\section*{One more dimer row: the response of a graphene p--n junction in a strong magnetic field}

A semiconducting armchair ribbon lies in a perpendicular magnetic field. Gates make its left half n-type and its right half p-type, with one channel per spin on each edge. \textbf{How does the two-terminal conductance $G$ change, in sign and in size, when the ribbon is made one dimer row wider?} And how does it respond to the field, the gates, the position of the added row, a stretch, or stronger bonds at the edges? All these responses follow from one angle, the angle between the valley isospins of the two edges.

\subsection*{Model and conventions}

The ribbon runs along $x$ and has $N$ dimer rows at $y=ja/2$, $j=1,\dots,N$, where $a$ is the lattice constant. A dimer is a bond parallel to $x$ that joins a site of sublattice A to a site of sublattice B. The bond vectors leaving an A site are $(d,0)$ for the dimer and $(-d/2,\pm a/2)$ for the two slanted bonds, with $d=a/\sqrt3$. Each bond has the hopping energy $-t$. The wave function vanishes on the missing rows $j=0$ and $j=N+1$, so the lower edge is at $y=0$ and the upper edge at $y=W=(N+1)a/2$. The electron charge is $-e$, the field $B>0$ points along $+z$, and the magnetic length is $\ell=\sqrt{\hbar/eB}$.

The results rest on four premises.
\begin{enumerate}
\item The electrons are independent and spin degenerate. The conductance is the linear response at zero temperature between ideal contacts.
\item The lengths obey $a\ll\ell\ll W$. We keep the Hamiltonian to first order in the wave vector measured from the Dirac points, treat envelope functions as constant over a lattice spacing, and omit tunnelling between the edges.
\item The potential energy $U(x)$ rises monotonically through the junction and varies slowly on the scale of $\ell$. With $E_F$ the Fermi energy, $E_F-U$ tends to $U_n>0$ on the left and to $-U_p<0$ on the right.
\item Both $U_n$ and $U_p$ lie in the single-channel window, Eq.~\eqref{eq:window} below.
\end{enumerate}

At zero field the matrix element between the sublattices is
\begin{equation}
H_{AB}=-t\left[e^{ik_xd}+2e^{-ik_xd/2}\cos(k_ya/2)\right].
\label{eq:bloch}
\end{equation}
It vanishes at the Dirac points $(0,\pm K)$, with $K=4\pi/3a$. The phase that such a wave gains from one row to the next is $\kappa=Ka/2=2\pi/3$. At $\mathbf k=(q_x,\pm K+q_y)$ the linear term is $H_{AB}=\hbar v(-iq_x\pm q_y)$, where $\hbar v=\sqrt3\,ta/2$.

Write the amplitudes as $\psi_A=e^{iKy}A_++e^{-iKy}A_-$ and $\psi_B=e^{iKy}B_++e^{-iKy}B_-$, and collect the envelopes in the spinors $\Psi_+=(-iB_+,A_+)$ and $\Psi_-=(A_-,-iB_-)$. In this basis the two valleys have the same Hamiltonian,
\begin{equation}
H=v\,\boldsymbol\sigma\cdot(-i\hbar\nabla+e\mathbf A)+U(x),
\qquad \mathbf A=(-By,0).
\label{eq:dirac}
\end{equation}
The Pauli matrices $\boldsymbol\sigma$ act within each spinor. A second set, $\boldsymbol\tau$, acts on the valley index of $\Psi=(\Psi_+,\Psi_-)$, and $\langle\boldsymbol\tau\rangle$ is called the valley isospin. Since $H$ contains no $\boldsymbol\tau$, the isospin is conserved away from the edges.

An edge at $y=y_0$ couples the valleys. Setting $\psi_A=\psi_B=0$ there gives $\Psi_-=-e^{2iKy_0}\sigma_x\Psi_+$, which is the same as
\begin{equation}
(\boldsymbol\nu\cdot\boldsymbol\tau)\,\sigma_x\Psi=-\Psi,
\qquad \boldsymbol\nu(\theta)=(\cos\theta,\sin\theta,0),
\qquad \theta=2Ky_0 .
\label{eq:bc}
\end{equation}
Each edge thus singles out a unit vector in isospin space, with a direction set by the position of the edge.

\subsection*{The edge channels are valley polarised}

Near one edge, $\boldsymbol\nu\cdot\boldsymbol\tau$ commutes with both $H$ and the boundary condition. States can be labelled by its eigenvalue $s=\pm1$ and have the isospin $s\boldsymbol\nu$. By Eq.~\eqref{eq:bc} their orbital spinor $(u,w)$ obeys $u=-sw$ at the edge. We need to know which $s$ occurs at the Fermi energy.

Take the lower edge, a constant $U$ and a plane wave $e^{ikx}$. Define $E_1=\sqrt2\,\hbar v/\ell$, $\varepsilon=(E-U)/E_1$ and $\xi=\sqrt2\,(y-k\ell^2)/\ell$. Equation~\eqref{eq:dirac} becomes
\begin{equation}
\varepsilon u=-\left(\tfrac12\xi+\partial_\xi\right)w,
\qquad
\varepsilon w=-\left(\tfrac12\xi-\partial_\xi\right)u .
\end{equation}
The bulk Landau levels are $\varepsilon=0,\pm1,\pm\sqrt2,\dots$ The solution that decays into the ribbon is $w=D_{\varepsilon^2}(\xi)$, $u=-\varepsilon D_{\varepsilon^2-1}(\xi)$, where $D_\mu$ is the parabolic cylinder function. The ratio $\rho=-w/u$ satisfies
\begin{equation}
\frac{d\rho}{d\xi}=\varepsilon(1+\rho^2)-\xi\rho .
\end{equation}
Every point with $\rho=s$ gives a channel, because $k$ can be chosen to put the edge at that value of $\xi$.

For $0<\varepsilon<1$ the function $D_{\varepsilon^2-1}$ is positive, so $\rho$ is finite. It tends to $0$ as $\xi\to-\infty$ and to $+\infty$ as $\xi\to+\infty$. At $\rho=1$ the slope is $2\varepsilon-\xi$, so a downward crossing could not be followed by an upward one. There is therefore one crossing, and one channel with $s=+1$. Beyond the crossing $\rho>1$, so $uw<0$ inside the ribbon and the velocity $v\langle\sigma_x\rangle$ points along $-x$.

At $\rho=-1$ the slope is $2\varepsilon+\xi$. The curve can pass downward through $-1$ to the left of $\xi=-2\varepsilon$ and must then return to the right of that point. There is thus no channel with $s=-1$ as long as $\rho(-2\varepsilon)>-1$. The smallest root $\varepsilon_c$ of $\rho(-2\varepsilon)=-1$, found numerically, fixes the single-channel window:
\begin{equation}
0<U_n,\,U_p<\varepsilon_cE_1,\qquad \varepsilon_c=0.929.
\label{eq:window}
\end{equation}

Two symmetries supply the other channels. Multiplication by $\sigma_z$ reverses $\varepsilon$, $s$ and the velocity, which gives the p side with the same window. A rotation by $\pi$ in the plane, combined with $\sigma_z$ and a gauge transformation, keeps $\varepsilon$ and reverses $s$ and the velocity, which gives the upper edge. With $\boldsymbol\nu_0=\boldsymbol\nu(0)$ and $\boldsymbol\nu_W=-\boldsymbol\nu(2KW)=\boldsymbol\nu(\pi+2KW)$, the four channels are:

\begin{center}
\begin{tabular}{llcc}
side & edge & moves along & isospin\\ \hline
n & upper & $+x$ & $\boldsymbol\nu_W$\\
n & lower & $-x$ & $\boldsymbol\nu_0$\\
p & upper & $-x$ & $-\boldsymbol\nu_W$\\
p & lower & $+x$ & $-\boldsymbol\nu_0$
\end{tabular}
\end{center}

\subsection*{The conductance}

Because $U$ varies slowly, the bulk Landau levels follow $U(x)$. Within the window, the zeroth level crosses $E_F$ once and the other levels do not cross it. The junction therefore carries one orbital channel with two isospin states. Both upper channels run into the junction, so this channel leads from the upper edge to the lower one.

Follow an electron that arrives from the left with isospin $\boldsymbol\nu_W$. At the upper corner $\boldsymbol\nu_W\cdot\boldsymbol\tau$ is conserved, and the junction channel is the one way out, so the electron enters it with its isospin unchanged. Along the junction the two isospin states gain the same phase. At the lower corner $\boldsymbol\nu_0\cdot\boldsymbol\tau$ is conserved: the component along $\boldsymbol\nu_0$ returns to the left, and the component along $-\boldsymbol\nu_0$ leaves to the right. The transmission probability is the trace of two projectors,
\begin{equation}
T=\mathrm{Tr}\left[\frac{1-\boldsymbol\nu_0\cdot\boldsymbol\tau}{2}\,
\frac{1+\boldsymbol\nu_W\cdot\boldsymbol\tau}{2}\right]=\frac{1-\cos\Phi}{2},
\end{equation}
where $\Phi$ is the angle from $\boldsymbol\nu_0$ to $\boldsymbol\nu_W$. The Landauer formula with two spin directions, $G=(2e^2/h)T$, gives
\begin{equation}
G=\frac{e^2}{h}(1-\cos\Phi),\qquad
\Phi=\pi+2\Theta,\qquad \Theta=KW=\kappa(N+1).
\label{eq:G}
\end{equation}

The phase $\Theta$ also fixes the band gap of the undoped ribbon at zero field. At $k_x=0$ its states are standing waves $\sin[(K+q)y]$ with energies $\pm\hbar v|q|$, and the upper edge requires $(K+q)W$ to be a multiple of $\pi$. Let $g$ be the distance of $\Theta$ from the nearest multiple of $\pi$, so that $0\le g\le\pi/2$. Then
\begin{equation}
E_g=\frac{2\hbar v}{W}\,g,\qquad G=\frac{2e^2}{h}\cos^2 g .
\label{eq:gap}
\end{equation}
This gives a rule for signs: \emph{a change that moves $\Theta$ towards a multiple of $\pi$ lowers the reduced zero-field gap $g$ and raises the high-field conductance.} For a small rotation the size follows from $\Delta G=(e^2/h)\sin\Phi\,\Delta\Phi$.

For the numbers we use a model lattice with the assumed parameters $a=0.25$ nm and $t=3$ eV; the lengths and energies below are this model's. The reference device has $N=1500$, $B=10$ T and $U_n=U_p=50$ meV. Then $W=188$ nm, $\ell=8.11$ nm and $E_1=113$ meV. The ratio $U_n/E_1=0.442$ lies inside the window.

\subsection*{Change 1: one dimer row wider}

\paragraph{Reasoning.} The added row changes the width by $0.067$ percent, but it turns the isospin of the upper edge by $2\kappa=4\pi/3$, which is equivalent to $-2\pi/3$. Three consecutive widths give three directions, equally spaced around a circle. For the metallic width, $g=0$, the direction is antiparallel to $\boldsymbol\nu_0$ and the transmission is complete. The two semiconducting directions are mirror images of each other about $\boldsymbol\nu_0$, so they have the same $\cos\Phi$. Adding a row to a semiconducting ribbon either exchanges these two directions or produces the metallic one. We expect $G$ to stay the same or to jump to its maximum, according to the starting width.

\paragraph{Calculation.} Let $m$ be an integer. Equations~\eqref{eq:G} and~\eqref{eq:gap} give:

\begin{center}
\begin{tabular}{lccccc}
family & $N$ & $\Theta$ mod $\pi$ & $\Phi$ mod $2\pi$ & $E_g$ (meV) & $G$ ($e^2/h$)\\ \hline
$3m$ & $1500$ & $-\pi/3$ & $+\pi/3$ & $7.25$ & $0.5$\\
$3m+1$ & $1501$ & $+\pi/3$ & $-\pi/3$ & $7.25$ & $0.5$\\
$3m+2$ & $1502$ & $0$ & $\pi$ & $0$ & $2.0$
\end{tabular}
\end{center}

Both semiconducting families have $G=e^2/2h$, and the metallic family has $G=2e^2/h$. The answer to the opening question is
\begin{equation}
\Delta G=
\begin{cases}
0, & N=3m\to3m+1,\\[2pt]
+\dfrac{3e^2}{2h}, & N=3m+1\to3m+2.
\end{cases}
\label{eq:answer}
\end{equation}
In the second case the conductance is multiplied by four. Removing a row reverses the roles: $N=3m$ becomes metallic and gains $3e^2/2h$, while $N=3m+1$ keeps its conductance. Adding three rows restores the initial value in every family.

\subsection*{Change 2: a different field or different gate voltages}

\paragraph{Reasoning.} The field and the potential enter Eq.~\eqref{eq:dirac} in the same way for both valleys, and neither appears in Eq.~\eqref{eq:bc}. They change the shape and the velocity of the channels without turning any isospin. We expect no response as long as the premises hold.

\paragraph{Calculation.} Since $\Phi$ contains neither $B$ nor $U$, it remains to check the premises, using $\ell\propto B^{-1/2}$ and $E_1\propto B^{1/2}$. Doubling the field gives $U_n/E_1=0.312$ and $\ell/a=22.9$. Halving it gives $U_n/E_1=0.625$ and $W/\ell=16.4$. Both fields lie inside the window, so $\Delta G=0$ in both cases. At fixed gates the window requires
\begin{equation}
B>\frac{\hbar}{2e}\left(\frac{U_n}{\varepsilon_c\hbar v}\right)^2=2.26\ \mathrm{T}.
\end{equation}
At the reference field, $U_n$ and $U_p$ can be varied independently up to $105$ meV without changing $G$.

Reversing the doping of the right half does change $G$. If both halves are n-type and inside the window, no bulk level crosses $E_F$ and the junction channel disappears. The upper channel then runs from one contact to the other with $T=1$. A semiconducting ribbon gains $3e^2/2h$, and a metallic ribbon stays at $2e^2/h$.

\subsection*{Change 3: the added row covers part of the length}

\paragraph{Reasoning.} The end of an incomplete row is an atomically sharp defect, which need not conserve isospin. Place it where $U$ is constant, many magnetic lengths from the junction. One channel enters the defect and one leaves it, since the channel that moves the other way lies on the far edge. Current conservation makes the scattering amplitude a pure phase, and the electron leaves with the isospin that the new edge prescribes. We expect $G$ to depend on the number of rows at the junction.

\paragraph{Calculation.} Each end of the row multiplies $T$ by one, so Eq.~\eqref{eq:G} holds with the local value of $N$. Start from $N=1501$. A row that stops well short of the junction gives $\Delta G=0$, however long it is. A row that extends through the junction and well beyond it on both sides gives $\Delta G=1.5\,e^2/h$. The choice of edge has no effect. A row added at the bottom moves that edge to $y_0=-a/2$ and turns $\boldsymbol\nu_0$ by $-2\kappa$, so $\Phi$ again increases by $2\kappa$.

\subsection*{Change 4: a uniform stretch along the ribbon}

\paragraph{Reasoning.} Stretch the lattice along $x$ by a small fraction $\chi$, holding the $y$ coordinates fixed, and let the hopping weaken as a bond lengthens. The dimers lengthen more than the slanted bonds. In Eq.~\eqref{eq:bloch} the first term then shrinks relative to the second, and the two cancel at a less negative value of $\cos\kappa$. Hence $\kappa$ and $\Theta$ decrease.

For $N=3m$, $\Theta$ starts below the nearest multiple of $\pi$ and moves away from it, so $G$ should fall. For $N=3m+1$ it starts above and moves closer, so $G$ should rise. The metallic ribbon starts at the maximum and should lose conductance in second order. The shift of $\kappa$ accumulates over all rows, so the linear response should be proportional to $N+1$.

\paragraph{Calculation.} To first order the dimers lengthen by the fraction $\chi$ and the slanted bonds by $\chi/4$. Assume the law $\Delta t/t=-\beta\,\Delta d/d$ for each bond, with the assumed value $\beta=3$. The ratio of dimer hopping to slanted hopping becomes $1-\eta$, with $\eta=3\beta\chi/4$. The Dirac points now lie at
\begin{equation}
\kappa=\arccos\left(-\frac{1-\eta}{2}\right)
=\frac{2\pi}{3}-\frac{\eta}{\sqrt3}+O(\eta^2).
\label{eq:kappa}
\end{equation}
The velocities along $x$ and $y$ change equally in the two valleys, and a rescaling of the coordinates restores Eq.~\eqref{eq:dirac}. Equation~\eqref{eq:G} therefore holds with the new $\kappa$, and $\Delta\Phi=-2(N+1)\eta/\sqrt3$ to first order. Using $\sin\Phi=\pm\sqrt3/2$ for the semiconducting families and expanding about $\Phi=\pi$ for the metallic one, we find to leading order in $(N+1)\eta$
\begin{equation}
\frac{\Delta G}{e^2/h}=
\begin{cases}
-(N+1)\eta, & N=3m,\\
+(N+1)\eta, & N=3m+1,\\
-\tfrac23(N+1)^2\eta^2, & N=3m+2.
\end{cases}
\label{eq:stretch}
\end{equation}
A stretch of $0.01$ percent gives $\eta=0.0225$ percent and $\Delta\Phi=-0.390$ rad in the reference device. The table compares Eq.~\eqref{eq:stretch} with the full evaluation of Eqs.~\eqref{eq:G} and~\eqref{eq:kappa}, in units of $e^2/h$.

\begin{center}
\begin{tabular}{cccc}
$N$ & $\Delta G$, leading order & $\Delta G$, full & new $G$\\ \hline
$1500$ & $-0.338$ & $-0.292$ & $0.208$\\
$1501$ & $+0.338$ & $+0.367$ & $0.867$\\
$1502$ & $-0.076$ & $-0.075$ & $1.925$
\end{tabular}
\end{center}

The signs are those predicted. The two semiconducting families, which have equal conductances at rest, can be told apart by the sign of their response. A stretch imitates one added row when $\Delta\Phi=-2\pi/3$. This happens at $\chi=4\pi/[3\sqrt3\,\beta(N+1)]$, which is $0.0537$ percent for the reference device.

The figure compares the responses of the three families to a stretch, evaluated in full for $N=1500$, $1501$ and $1502$ with $\beta=3$. The two semiconducting ribbons start with opposite slopes, while the metallic one starts flat and then falls. At the marked stretch, $\chi=0.0537$ percent, the changes are those of one added row: $0$ for $N=3m$, $+3e^2/2h$ for $N=3m+1$ and $-3e^2/2h$ for $N=3m+2$.

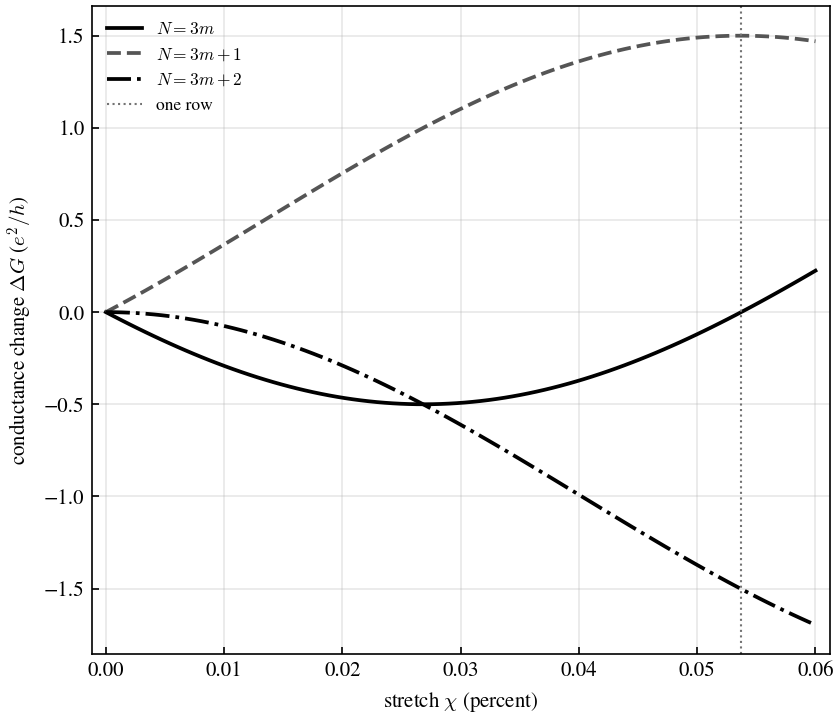

\subsection*{Change 5: stronger dimers at the two edges}

\paragraph{Reasoning.} Return to the unstretched ribbon and give the dimers in rows $1$ and $N$ the hopping $-t(1+\gamma)$, with a small $\gamma>0$. A stretch weakens the dimers, so this change should shift $\Theta$ the opposite way. To estimate its size, apply first-order perturbation theory to the zero-field standing wave, which weights each dimer by the probability on its row. For large $N$ each edge row carries the probability $2\sin^2\kappa/(N+1)=3/[2(N+1)]$. The two rows together act like a uniform $\eta=-3\gamma/(N+1)$. Equation~\eqref{eq:stretch} then predicts $\Delta G=+3\gamma\,e^2/h$ for $N=3m$ and $-3\gamma\,e^2/h$ for $N=3m+1$. For the metallic family it predicts $-6\gamma^2e^2/h$. None of these depends on $m$.

\paragraph{Calculation.} In the lattice equation for a site of row $1$, the extra hopping $\gamma t$ takes the place of the bond to the missing row $0$. The boundary condition on each sublattice becomes $\psi(j=0)=\gamma\psi(j=1)$. Inserting the two valley waves gives
\begin{equation}
\frac{A_-}{A_+}=\frac{B_-}{B_+}
=-\frac{1-\gamma e^{i\kappa}}{1-\gamma e^{-i\kappa}}=-e^{-2i\varphi},
\qquad \tan\varphi=\frac{\sqrt3\,\gamma}{2+\gamma}.
\end{equation}
This is Eq.~\eqref{eq:bc} with $Ky_0=-\varphi$: the lower edge has in effect moved outward by $\varphi/K$. By mirror symmetry the upper edge moves outward by the same distance. Thus $\Theta$ increases by $2\varphi$, and
\begin{equation}
\Phi=\pi+\frac{4\pi}{3}(N+1)+4\varphi .
\label{eq:edge}
\end{equation}
For small $\gamma$ the rotation is $4\varphi\simeq2\sqrt3\,\gamma$, which reproduces the three estimates. For the assumed value $\gamma=0.1$ it is $4\varphi=0.329$ rad, and the conductances in units of $e^2/h$ are:

\begin{center}
\begin{tabular}{cccc}
$N$ & $\Delta G$, estimate & $\Delta G$, full & new $G$\\ \hline
$1500$ & $+0.300$ & $+0.307$ & $0.807$\\
$1501$ & $-0.300$ & $-0.253$ & $0.247$\\
$1502$ & $-0.060$ & $-0.054$ & $1.946$
\end{tabular}
\end{center}

The three angles in Eq.~\eqref{eq:edge} remain equally spaced around the circle, so their cosines sum to zero. The mean of $G$ over three consecutive widths is therefore $e^2/h$ for any $\gamma$.

The zero in Eq.~\eqref{eq:answer} rests on the two semiconducting isospins being mirror images about $\boldsymbol\nu_0$, and both the stretch and the edge bonds remove that symmetry. Widening the ribbon from $N=1500$ to $N=1501$ leaves $G$ unchanged in the unperturbed lattice, raises it by $0.659\,e^2/h$ in the stretched lattice, and lowers it by $0.560\,e^2/h$ in the lattice with stronger edge dimers.